ELASTIC ENERGY TRANSFER IN A BINARY COLLISION: COMMENTS IN THE MARGIN

The lines commented on. A particle of mass m₁ and kinetic energy E strikes a particle of mass m₂ at rest. The relative speed is conserved. The first particle loses the fraction ΔE/E = 2m₁m₂(1 − cos χ)/(m₁ + m₂)², which is at most 4m₁m₂/(m₁ + m₂)². The mean loss rate is governed by the momentum-transfer cross section. For an electron in a molecular gas the fraction lost per momentum-transfer collision tends to 2m₁/m₂.

Conventions. The motion is classical and nonrelativistic, and no outside force acts during the collision. Velocities v₁ and v₂ are vectors in the laboratory frame; a prime marks values after the collision. Further,

M = m₁ + m₂ (total mass),
μ = m₁m₂/M (reduced mass),
V = (m₁v₁ + m₂v₂)/M (velocity of the centre of mass),
g = v₁ − v₂ (relative velocity, with magnitude g),
δ = 2m₁m₂/M².

The angle χ, from 0 to π, lies between g and g′. The loss ΔE = E − E′ is positive when particle 1 gives up energy. "Elastic" means that the total kinetic energy is the same before and after, so that no internal energy changes.

PROBLEM 1. On the words "the relative speed is conserved"

Show that the total kinetic energy splits into a part with V and a part with g. Deduce that g′ = g in an elastic collision, and say what the conservation laws leave open.

Solution. Solving the definitions of V and g for the two velocities gives

v₁ = V + (m₂/M) g,
v₂ = V − (m₁/M) g.

Insert these in ½m₁v₁² + ½m₂v₂². The cross terms are +(m₁m₂/M) V·g from particle 1 and −(m₁m₂/M) V·g from particle 2, and they cancel. The terms in g² have the coefficient ½(m₁m₂² + m₂m₁²)/M² = ½m₁m₂/M. Hence

total kinetic energy = ½MV² + ½μg².

Momentum conservation keeps V fixed, so the first part cannot change. An elastic collision keeps the sum fixed, so the second part cannot change either, and g′ = g.

Both laws are needed. If the particles took up an internal energy Q, momentum would still be conserved, but ½μg′² = ½μg² − Q, and the relative speed would fall.

It is the magnitude that is conserved, not the vector. The six components of v₁′ and v₂′ obey four scalar equations, three for momentum and one for energy. Two quantities remain free: the angle χ and the azimuth of g′ around g. The force law and the impact parameter fix χ; conservation alone does not.

PROBLEM 2. On the words "the first particle loses the fraction"

In the centre-of-mass frame particle 1 has the speed (m₂/M)g before and after, and so loses no energy there. Find where the laboratory loss comes from, and derive the fraction for a target at rest.

Solution. Kinetic energy depends on the frame. In the laboratory,

v₁² = V² + 2(m₂/M) V·g + (m₂/M)²g²,
v₁′² = V² + 2(m₂/M) V·g′ + (m₂/M)²g².

The first and last terms agree, by Problem 1. The cross terms differ, because g has turned. Multiplying the difference by ½m₁ gives

ΔE = μ V·(g − g′).    (A)

This holds for any initial velocities. The loss comes from the turning of g relative to the motion of the centre of mass.

Now put the target at rest. Then v₂ = 0, g = v₁ and V = (m₁/M)g. With g·g′ = g² cos χ, equation (A) becomes

ΔE = μ(m₁/M) g²(1 − cos χ).

The initial energy is E = ½m₁g². Division gives

ΔE/E = 2m₁m₂(1 − cos χ)/M² = δ(1 − cos χ).    (B)

The recoil provides a check. The struck particle leaves with v₂′ = V − (m₁/M)g′ = (m₁/M)(g − g′). Since |g − g′|² = 2g²(1 − cos χ), its energy is

½m₂v₂′² = m₂(m₁/M)² g²(1 − cos χ).

This equals ΔE above, because μm₁/M = m₂(m₁/M)². All the energy lost by particle 1 is kinetic energy of the recoil.

PROBLEM 3. On the words "at most"

Find the angle of largest loss, the largest fraction, and the masses for which the transfer is complete.

Solution. On the interval from 0 to π the factor 1 − cos χ rises from 0 to 2. The largest loss therefore belongs to χ = π, where g is reversed:

(ΔE/E)max = 2δ = 4m₁m₂/M².

To see how far this lies below 1, subtract it from 1:

1 − 4m₁m₂/M² = (m₁ − m₂)²/M².

The right side is a square, so the fraction cannot exceed 1, and it equals 1 precisely when m₁ = m₂. The same square follows from the final velocity. At χ = π,

v₁′ = V − (m₂/M)g = [(m₁ − m₂)/M] v₁.

A lighter projectile bounces back, an equal one stops, and a heavier one continues forward. In each case the energy kept is the square of the bracket.

The expression is unchanged when m₁ and m₂ are exchanged. A light particle striking a heavy one at rest and the heavy one striking the light one at rest thus have the same largest fractional loss.

PROBLEM 4. On the symbol χ

The laboratory deflection θ is the angle between v₁ and v₁′. Relate θ to χ for a target at rest. Show what happens for equal masses and for m₁ < m₂.

Solution. Take the x axis along v₁ and the y axis in the plane of g and g′. From v₁′ = (m₁/M)g + (m₂/M)g′ the components are

v₁x′ = (g/M)(m₁ + m₂ cos χ),
v₁y′ = (g/M) m₂ sin χ.

Write r = m₁/m₂. Then tan θ = sin χ/(r + cos χ), with θ between 0 and π and cos θ carrying the sign of r + cos χ. Cross-multiplication gives sin θ cos χ + r sin θ = sin χ cos θ, or

sin(χ − θ) = r sin θ.    (C)

For equal masses r = 1. Then tan θ = sin χ/(1 + cos χ) = tan(χ/2), so θ = χ/2 for χ < π. The fraction (B) is then ½(1 − cos χ) = sin²θ. Inserting θ in place of χ in (B) would give the different expression ½(1 − cos θ).

For r < 1 the scalar product of v₁′ and g′ is proportional to 1 + r cos χ, which is positive. The angle χ − θ between these vectors is therefore smaller than π/2, and (C) gives

0 ≤ χ − θ ≤ arcsin r.

As r tends to 0, the two angles merge at every deflection. This is why the laboratory angle may replace χ in the limit of a light projectile.

PROBLEM 5. On the words "momentum-transfer cross section"

Particle 1 moves through a gas of targets at rest with number density n. The differential cross section s(g, χ) does not depend on azimuth. Find the mean rates of loss of energy and of forward momentum. Then compare the mean loss per elastic event with the loss per momentum-transfer collision.

Solution. Collisions into the solid angle dΩ = 2π sin χ dχ occur at the rate n g s dΩ. Each one costs δ(1 − cos χ)E. The mean rate is therefore

dE/dt = −n g δ E ∫(1 − cos χ) s dΩ.

The integral defines the momentum-transfer cross section σₘ, and ν = n g σₘ defines the momentum-transfer collision frequency:

dE/dt = −δ ν E.    (D)

The name comes from the forward momentum. By Problem 4, one collision reduces it by

m₁g − m₁v₁x′ = m₁g(m₂/M)(1 − cos χ) = μg(1 − cos χ).

The weight 1 − cos χ is the same as for the energy. With p = m₁g, the mean forward momentum changes at the rate

dp/dt = −(m₂/M) ν p.    (E)

Both losses vanish for χ = 0, and neither rate is set by the total cross section σ = ∫s dΩ alone. The mean energy fraction lost per elastic event is δσₘ/σ. If s is independent of χ, the average of cos χ over the sphere is zero, σₘ = σ, and the mean fraction is δ, half of the largest fraction.

Two model angular laws show the difference:

s proportional to 1 + cos χ: σₘ/σ = 2/3,
s proportional to 1 − cos χ: σₘ/σ = 4/3.

For the first law the integral of (1 − x)(1 + x) over x = cos χ from −1 to 1 is 4/3, while that of 1 + x is 2. For the second law the integral of (1 − x)² is 8/3, while that of 1 − x is again 2. Forward scattering lowers the loss per event, and backward scattering raises it.

A "momentum-transfer collision" is thus a unit of count. Over a time t the count is the integral of ν dt, whereas the mean number of elastic events is the integral of n g σ dt. Per unit of the first count the fractional loss is δ for every angular law.

PROBLEM 6. On the words "tends to 2m₁/m₂"

Expand δ for a light projectile. Find the relative error of the limiting form, and explain why a factor 2 stands here but a factor 4 in the largest loss.

Solution. Divide numerator and denominator of δ by m₂²:

δ = 2r/(1 + r)², with r = m₁/m₂.

As r tends to 0, the ratio δ/r tends to 2, so δ tends to 2r = 2m₁/m₂. The limiting form lies above δ by the relative amount

2r/δ − 1 = (1 + r)² − 1 = 2r + r².

The correction is thus itself of first order in the mass ratio.

The limiting form 2r is compared with the full δ in the figure, as the mass ratio r runs from light to heavy projectiles. The curves merge at small r and separate as the masses become comparable; at r = 1 the limiting form is 4 times δ. Beyond that point δ falls, while 2r keeps rising.

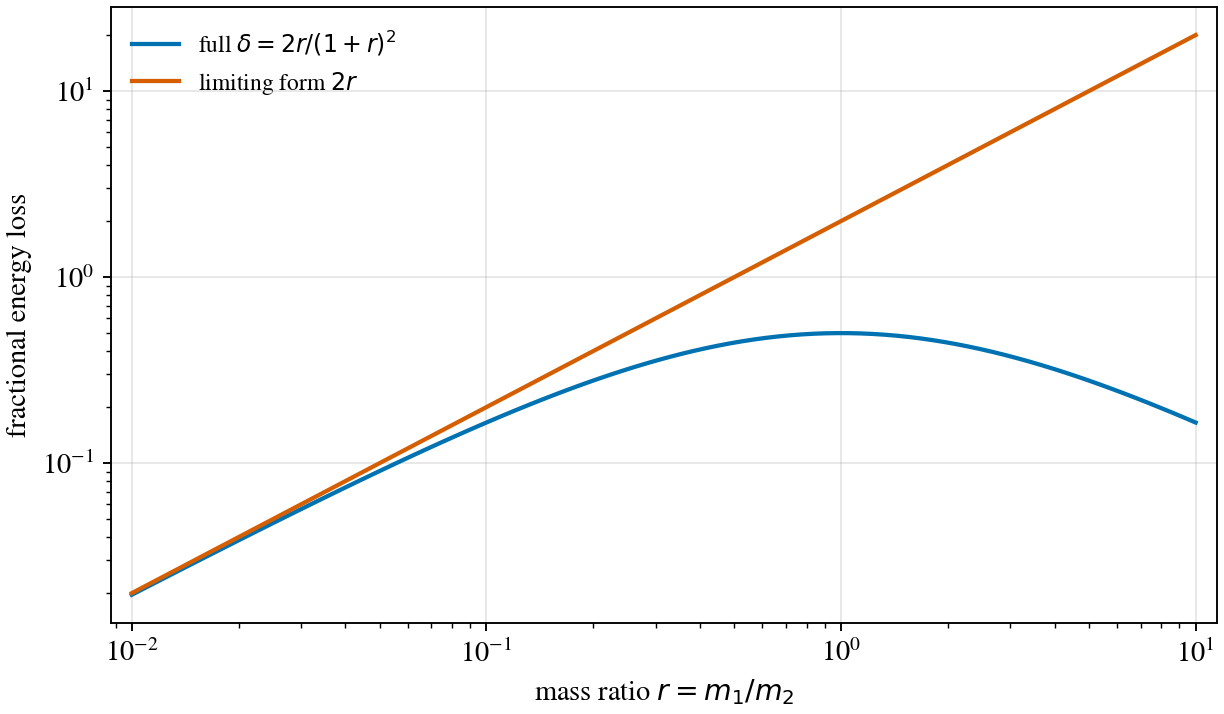

The factor 4 belongs to a single reversal, χ = π, for which 1 − cos χ = 2. The factor 2 belongs to one unit of the momentum-transfer count, for which the weight 1 − cos χ has been absorbed in σₘ. A single deflection by χ = π/2 also costs the fraction δ, because there 1 − cos χ = 1.

Equations (D) and (E) give a second consequence. The relative rate of momentum loss divided by the relative rate of energy loss is

(m₂/M)/δ = M/(2m₁).    (F)

For a light projectile this ratio grows as m₂/(2m₁). The direction of motion is then lost in many fewer collisions than the energy. For equal masses the ratio is 1.

PROBLEM 7. On the words "at rest"

Let the targets move, with an isotropic velocity distribution and mean kinetic energy ⟨E₂⟩. Assume a model in which the product k = gσₘ(g) does not depend on g. Find the mean rate of energy loss.

Solution. Equation (A) holds for moving targets. At fixed χ the azimuth of g′ around g is uniformly distributed. The part of g′ perpendicular to g averages to zero, and the average of g′ is g cos χ. Hence the azimuthal mean of the loss is

μ(1 − cos χ) V·g.

The scalar product follows from the definitions:

V·g = [m₁v₁² − m₂v₂² + (m₂ − m₁) v₁·v₂]/M.

The rate for one target velocity carries the factor n g σₘ = nk. In this model the factor is the same for all targets, so the average over their velocities has no further weight. Isotropy makes the average of v₁·v₂ zero. With m₁v₁² = 2E and the average of m₂v₂² equal to 2⟨E₂⟩,

dE/dt = −δ ν (E − ⟨E₂⟩), with ν = nk.    (G)

For a Maxwell distribution at temperature T, ⟨E₂⟩ = (3/2)k_B T. A projectile above this energy loses energy on average, and one below it gains energy. Setting ⟨E₂⟩ = 0 recovers (D).

Equation (G) is linear in E, and ν is constant in this model. It therefore holds unchanged for the mean energy ⟨E⟩ of a group of projectiles, whatever their distribution of energies. This allows the equation to be integrated over many collisions, although the individual energies spread.

PROBLEM 8. The electron in the nitrogen discharge

An electron of 3 eV meets N₂ molecules in a nitrogen glow discharge at a pressure of 100 Pa and a gas temperature of 300 K. The molecular mass is 28.014 amu. Treat elastic collisions with molecules alone, and take the gas as ideal with a Maxwell distribution. For the rates, use the model of Problem 7 with an assumed coefficient k = 10⁻⁷ cm³/s.

(a) Find the loss in a single collision with a molecule at rest.
(b) Find the momentum-transfer collision frequency and the mean loss rate in the moving gas.
(c) Find how long a group of such electrons takes to reach half its initial mean energy without a field.
(d) Find the mean power per electron that a field must supply to hold the mean energy at 3 eV against this loss.

Solution. (a) The mass ratio is r = 1.96 × 10⁻⁵, and

δ = 2m₁m₂/M² = 3.916 × 10⁻⁵.

The limiting form 2m₁/m₂ lies above this by a relative amount of 3.92 × 10⁻⁵. For χ = π/2 the loss is

δE = 0.117 meV,

and for χ = π it is twice as large, 0.235 meV. The latter is the largest loss possible in an elastic collision with a molecule at rest. By Problem 4 the laboratory angle differs from χ by at most 0.00112 degrees.

(b) The ideal-gas law gives the density

n = p/(k_B T) = 2.41 × 10¹⁶ cm⁻³.

The model's collision frequency is

ν = nk = 2.41 × 10⁹ s⁻¹.

At the initial speed v = √(2E/m₁) = 1.03 × 10⁶ m/s, and with the molecules at rest, the assumed k corresponds to σₘ = k/v = 9.73 × 10⁻¹⁶ cm².

The mean molecular energy is (3/2)k_B T = 38.8 meV. Per momentum-transfer collision the mean loss in the moving gas is

δ(E − (3/2)k_B T) = 0.116 meV.

The thermal motion thus reduces the loss by 1.29 percent relative to a gas at rest. The mean loss rate at the initial energy is

δν(E − (3/2)k_B T) = 2.80 × 10⁵ eV/s.

(c) Without a field, (G) for the mean energy has the solution

⟨E⟩(t) − (3/2)k_B T = [E₀ − (3/2)k_B T] exp(−δνt),

where E₀ is the initial energy. Setting ⟨E⟩ = E₀/2 and solving for t gives

t = [1/(δν)] ln{[E₀ − (3/2)k_B T]/[E₀/2 − (3/2)k_B T]} = 7.47 µs.

In this time the count of momentum-transfer collisions is νt = 1.80 × 10⁴. The count does not contain k, because k cancels in the product νt. It therefore does not depend on the value assumed for k, although it does rest on k being independent of g.

The forward momentum goes much sooner. For molecules at rest, (F) gives a ratio of relative loss rates of

M/(2m₁) = 2.55 × 10⁴.

(d) Let the field supply the mean power P per electron. The balance is

d⟨E⟩/dt = P − δν(⟨E⟩ − (3/2)k_B T).

In a steady state the left side is zero. At ⟨E⟩ = 3 eV this requires P = 2.80 × 10⁵ eV/s, the mean loss rate found in (b). This power is a result of the model and scales in proportion to the assumed k and to the gas density.